# A clock and a ruler for the same suction

Capillary suction draws a liquid resist into a straight, rigid channel 20 µm long, whose height $h$ is twice its width $w$. In this model calculation the far end is either open or sealed. If it is sealed, the trapped gas is squeezed at constant temperature and none of it dissolves. In a real resist the gas would slowly dissolve, so the stall would be only temporary. Panel (a) and the coloured markers are for a viscosity of 5 mPa s.

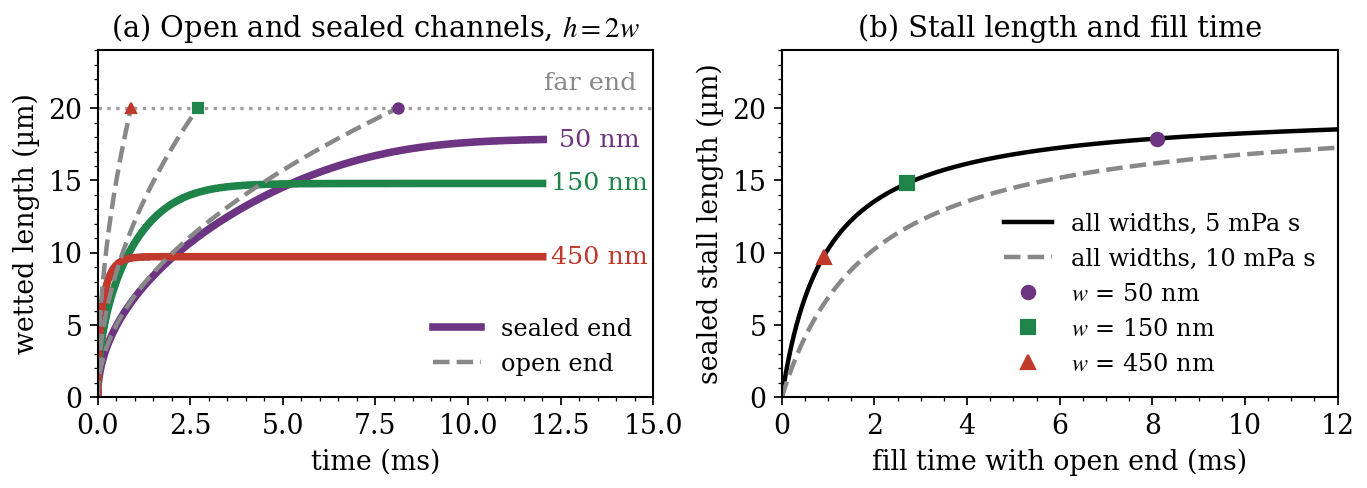

**1. Find where the solid green and purple curves cross in panel (a). What decides which is ahead before the crossing, and which long after it?**

Before it, ease of flow decides. The narrower channel pulls harder, but its viscous resistance is greater by an even larger factor, so green leads. Long after it, both fronts have stopped. Without flow there is no viscous drag, and only suction against gas pressure counts. Purple, with the stronger suction, wins.

**2. How strong is the suction in the 450 nm channel?**

The red front stops at about 9.7 µm, leaving 10.3 µm of gas. The gas began at one atmosphere and filled 20 µm, so its pressure is now $20/10.3\approx1.94$ atmospheres. The suction balances the excess: about 0.94 atmospheres. A ruler has measured a pressure.

**3. Why does a single black curve in panel (b) serve all widths?**

Suction varies as $1/w$, and the ease of flow through the cross-section as $w^2$. The open channel's filling rate depends on their product, which varies as $w$, so the fill time varies as $1/w$, exactly like the suction. A clock therefore measures suction too, once it is calibrated.

The calibration is on the black curve: find the fill time at which the stall length is 10 µm. There the gas is squeezed to half its length, so the suction is one atmosphere. Divide the purple marker's fill time by this time, and you get its suction in atmospheres, between 8 and 9. The short gas column left above the purple plateau in panel (a) gives the same answer.

**4. Another channel of the same length and shape fills in 4 ms when open and stalls at 13.5 µm when sealed. Surface tension and contact angles are unchanged. What are the liquid's viscosity and the channel's width?**

Place the point in panel (b), and the curve it falls on names the viscosity. You did not need the width, because changing the width only moves a point along its curve. Doubling the viscosity doubles the fill time but leaves the stall length alone, so it stretches the whole curve sideways.

The width follows from the stall. The remaining gas fills 6.5 µm, so the suction is $20/6.5-1\approx2.1$ atmospheres. Comparing with question 2,

$$w\approx450\ \text{nm}\times\frac{0.94}{2.1}\approx200\ \text{nm}.$$

Neither the clock nor the ruler alone could have given both answers.